QUESTION: How long must a charged cable be before plugging it in can latch up a chip?

I have a 50 m installation cable. Its far end is open, it is charged to a voltage V₀, and its near end is then plugged into a port of a CMOS circuit. For a rectangular current pulse of width t, the latch-up threshold of the port is

I_th(t) = I₀ / (1 − exp(−t/τ)), with τ = 200 ns.

Once it conducts, the port behaves as a clamp voltage V_c in series with a resistance R. The cable has wave impedance Z₀ and wave speed v, so the first current plateau should be I₁ = (V₀ − V_c)/(Z₀ + R). I was told that latch-up within this plateau needs a cable longer than

ℓ_min = (vτ/2) ln[ I₁/(I₁ − I₀) ], with I₁ > I₀.

Where does the factor 1/2 come from, and can the logarithm be reached without simply inverting the threshold curve? What does my cable do?

ANSWER

The formula is right. The factor 1/2 comes from the round trip of the wave: the plateau lasts 2ℓ/v, not ℓ/v. The logarithm is the time that a leaky store needs to fill up to its trigger level. Below are two derivations. The first uses travelling waves and your threshold curve. The second uses a Laplace transform for the cable and a rate equation for the port.

CONVENTIONS

The cable runs from x = 0 (the port) to x = ℓ (the open end). V(x,t) is the voltage between its two conductors, and I(x,t) is the current in the direction of increasing x. The current into the port is therefore i(t) = −I(0,t). Contact is made at t = 0. Before that, V = V₀ and I = 0 along the whole cable, with V₀ > V_c. Also Z₀ > 0 and R > 0.

With inductance L′ and capacitance C′ per unit length, the lossless line obeys

∂V/∂x = −L′ ∂I/∂t
∂I/∂x = −C′ ∂V/∂t

v = 1/√(L′C′), Z₀ = √(L′/C′).

I write T = 2ℓ/v for the round-trip time. "Within the plateau" means at a time t with 0 < t < T.

ROUTE 1: TRAVELLING WAVES AND THE THRESHOLD CURVE

Step 1. Split the charged cable into two waves.

The general solution of the line equations is

V = f(t − x/v) + g(t + x/v)
I = [ f(t − x/v) − g(t + x/v) ] / Z₀

Here f travels away from the port and g travels towards it. At t = 0 the sum f + g is V₀ and the difference f − g is zero, so each wave has the height V₀/2 all along the cable. In terms of their arguments:

f(u) = V₀/2 for −ℓ/v < u < 0
g(u) = V₀/2 for 0 < u < ℓ/v

Step 2. Use the open end.

At x = ℓ the current is zero, so f(t − ℓ/v) = g(t + ℓ/v) for t > 0. Written with u = t + ℓ/v, this is

g(u) = f(u − T) for u > ℓ/v.

For ℓ/v < u < T, the argument u − T lies between −ℓ/v and 0, where f is V₀/2. The wave arriving at the port therefore keeps the height V₀/2 for the whole interval 0 < t < T. Its first half was already travelling towards the port. Its second half was travelling away at first and was turned round by the open end. This is the origin of the factor 2 in T.

Step 3. Find the port current.

At x = 0 we have V = f + g and i = (g − f)/Z₀. Eliminating f gives

V(0,t) = 2g(t) − Z₀ i(t).

For 0 < t < T this becomes V(0,t) = V₀ − Z₀ i. The port demands V(0,t) = V_c + R i. Equating the two,

i = (V₀ − V_c)/(Z₀ + R) = I₁ for 0 < t < T.

Step 4. Check that the plateau ends at T.

During the plateau the port sends out f = g − Z₀ i = V₀/2 − Z₀I₁. This wave reaches the open end, returns, and arrives as the new g at t = T. If the port still follows V = V_c + R i, its current becomes

i = (V₀ − 2Z₀I₁ − V_c)/(Z₀ + R) = Γ I₁, with Γ = (R − Z₀)/(R + Z₀).

Since Γ < 1, the current drops at T. The plateau has length T and no more.

Step 5. Compare with the threshold.

Up to any time t < T, the port has received the same current as from a rectangular pulse of height I₁ and width t. I take the threshold law to mean that such a pulse has triggered latch-up by its end if and only if I₁ ≥ I_th(t).

The threshold falls steadily with t, because

dI_th/dt = −(I₀/τ) exp(−t/τ) / (1 − exp(−t/τ))² < 0.

It starts from infinity at t → 0 and approaches I₀ from above as t → ∞. A plateau with I₁ ≤ I₀ therefore never meets it. A plateau with I₁ > I₀ meets it once, at a time t* given by

I₁ [1 − exp(−t*/τ)] = I₀
exp(−t*/τ) = (I₁ − I₀)/I₁
t* = τ ln[ I₁/(I₁ − I₀) ]

Latch-up occurs within the plateau if and only if t* < T = 2ℓ/v, which is

ℓ > (vτ/2) ln[ I₁/(I₁ − I₀) ].

ROUTE 2: LAPLACE TRANSFORM AND A LEAKY STORE

Here the cable is treated as an impedance instead of a pair of waves, and the threshold curve is not used. It comes out as a by-product.

Step 1. Find the impedance of the open cable.

Let u = V − V₀ be the departure from the charged state. Both u and I vanish at t = 0, so their Laplace transforms, with variable s, obey

du/dx = −sL′ I
dI/dx = −sC′ u

The solution with zero current at x = ℓ is

u = A cosh[s(ℓ − x)/v]
I = (A/Z₀) sinh[s(ℓ − x)/v]

With i = −I at x = 0, it follows that u(0) = −Z₀ coth(sℓ/v) i. The port relation V = V_c + R i has the transform

V₀/s + u(0) = V_c/s + R i.

Solving for the current transform,

i(s) = (V₀ − V_c) / { s [ R + Z₀ coth(sℓ/v) ] }.

Step 2. Read off the plateaus.

Put q = exp(−sT), so that coth(sℓ/v) = (1 + q)/(1 − q). Then

i(s) = (I₁/s) (1 − q)/(1 − Γq)

with the same I₁ and Γ as before. For Re s > 0 we have |Γq| < 1, and the fraction can be expanded:

i(s) = (I₁/s) [ 1 − (1 − Γ)(q + Γq² + Γ²q³ + …) ].

A factor qⁿ means a delay by nT. The first term is a current step of height I₁ at t = 0. The next change comes at t = T. Hence i = I₁ for 0 < t < T, and after the n-th change the current is ΓⁿI₁.

Charge conservation checks the factor 2. If the port follows its linear relation at all times, the cable ends at the voltage V_c, so it must give up the charge C′ℓ(V₀ − V_c). The plateaus deliver

I₁T (1 + Γ + Γ² + …) = I₁T/(1 − Γ) = I₁T (R + Z₀)/(2Z₀) = (V₀ − V_c) T/(2Z₀).

Since C′ = 1/(Z₀v), the two charges agree for T = 2ℓ/v. A plateau of length ℓ/v would leave half of the charge unaccounted for.

Step 3. Describe the port by a rate equation.

Let the port hold a stored charge Q that is fed by the current and lost with the time constant τ:

dQ/dt = i − Q/τ, Q(0) = 0.

Latch-up sets in when Q reaches the level I₀τ. With x = Q/τ, which is a current, this reads

τ dx/dt = i − x, x(0) = 0, trigger at x = I₀.

Step 4. Find the filling time.

On the plateau i = I₁, so x rises towards I₁ without reaching it in finite time. If I₁ ≤ I₀, the trigger level is out of reach. If I₁ > I₀, separate the variables and integrate from the empty store to the trigger level:

t* = τ ∫ dx/(I₁ − x), from x = 0 to x = I₀
t* = τ ln[ I₁/(I₁ − I₀) ]

The logarithm appears because filling slows down as the leak grows. The store must be full before the first change of current at T, so t* < 2ℓ/v, and again

ℓ > (vτ/2) ln[ I₁/(I₁ − I₀) ].

Step 5. Recover the threshold curve.

For a rectangular pulse of height I and width t, the rate equation gives x(t) = I [1 − exp(−t/τ)] at its end. Setting this equal to I₀ yields I = I₀/(1 − exp(−t/τ)), which is your threshold law. The two routes therefore describe the same port when the current is constant.

The store also explains the limit of strong discharges. The charge delivered up to the trigger is I₁t*. With y = I₀/I₁,

I₁t*/(I₀τ) = −ln(1 − y)/y = 1 + y/2 + y²/3 + …

This ratio exceeds 1 and tends to 1 as y → 0. A strong plateau needs the charge I₀τ, and a weaker one needs more because part of it leaks away. In the same limit ℓ_min tends to (vτ/2)(I₀/I₁).

WHAT EACH ROUTE ASSUMES

Both routes assume:

- a uniform, lossless cable with a perfectly open far end;
- a uniform initial voltage V₀ > V_c and no initial current;
- an instantaneous contact at t = 0;
- a port that follows V = V_c + R i from t = 0 to t = T.

Route 1 also assumes the threshold law itself, read as in Step 5: a constant current that has flowed for a time t has triggered latch-up if and only if it is at least I_th(t). It needs no picture of what happens inside the port. In return, it makes no statement about currents that change with time.

Route 2 does not assume the threshold law. It assumes a single stored charge, empty at the start, with a linear loss and a fixed trigger level. This is a stronger premise, since it fixes the response to every current waveform. The transform also extends the linear port relation beyond T. That extension does not affect the result, because what the port does after T cannot change its current before T.

WHY "WITHIN THAT PLATEAU" MATTERS

The store model can be followed past T, and two cases differ.

Case R ≤ Z₀, with a port that conducts one way (i = 0 whenever V ≤ V_c). At t = T the returning wave offers the port an open-circuit voltage

2g = V₀ − 2Z₀I₁ = V_c + (R − Z₀)I₁ ≤ V_c.

The port stops conducting. The cable is then open at both ends, with equal and constant waves in both directions, so the port voltage stays at this value and no current flows again. From T on, x decays. A cable shorter than ℓ_min therefore does not trigger latch-up later either.

Case R > Z₀. Now Γ > 0, and the second plateau still feeds the store. Take R = 3Z₀, so Γ = 1/2, with I₁ = 4I₀ and a cable for which exp(−T/τ) = 4/5. At the end of the first plateau x/I₀ = 0.800, which is below the trigger level. At the end of the second plateau x/I₀ = 1.04, which is above it. This cable is shorter than ℓ_min and still causes latch-up, one round trip later. For R > Z₀ the formula is thus a condition for the first plateau and not for the whole discharge.

YOUR CABLE

You gave the length and τ. The rest I assume for a model system: v = 0.2 m/ns, Z₀ = 100 Ω, R = 10 Ω, V_c = 5 V and I₀ = 200 mA, with a port that conducts one way. The numbers below belong to this model.

The plateau lasts T = 500 ns, which is 2.50 time constants. The prefactor vτ/2 is 20 m.

Take an assumed charging voltage of 60 V. Then

I₁ = 500 mA
t* = 102 ns
ℓ_min = 10.2 m

Your cable is longer than this, so latch-up occurs during the first plateau.

Other assumed charging voltages give:

V₀ = 28 V: I₁ = 209 mA, ℓ_min = 62.7 m
V₀ = 30 V: I₁ = 227 mA, ℓ_min = 42.4 m
V₀ = 40 V: I₁ = 318 mA, ℓ_min = 19.8 m
V₀ = 100 V: I₁ = 864 mA, ℓ_min = 5.27 m

In the first line your cable is too short, and in the other three it is long enough.

For a fixed cable it is handier to solve for the voltage. The condition I₁ > I_th(T) becomes

V₀ > V_c + (Z₀ + R) I₀ / [1 − exp(−2ℓ/(vτ))].

For your 50 m the right-hand side is 29.0 V. For ℓ → ∞ it falls to V_c + (Z₀ + R)I₀ = 27 V, and at or below that voltage no length of cable triggers latch-up within the first plateau. Since R < Z₀ in this model, the one-way case above applies: if the first plateau does not trigger latch-up, the rest of the discharge does not either.

The threshold voltage falls steeply with length for short cables and flattens towards 27 V for long ones. The curve is the right-hand side of the voltage condition as a function of ℓ, with τ = 200 ns, v = 0.2 m/ns, Z₀ = 100 Ω, R = 10 Ω, V_c = 5 V and I₀ = 200 mA held fixed; latch-up occurs above it. At your 50 m it lies only 2.0 V above the limit, so a longer cable would lower the threshold very little.

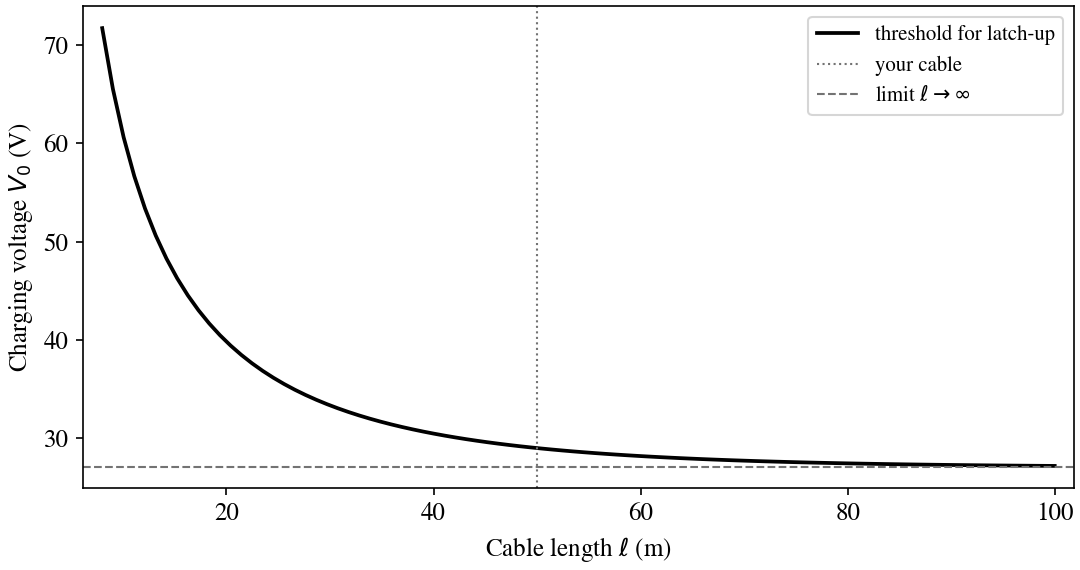

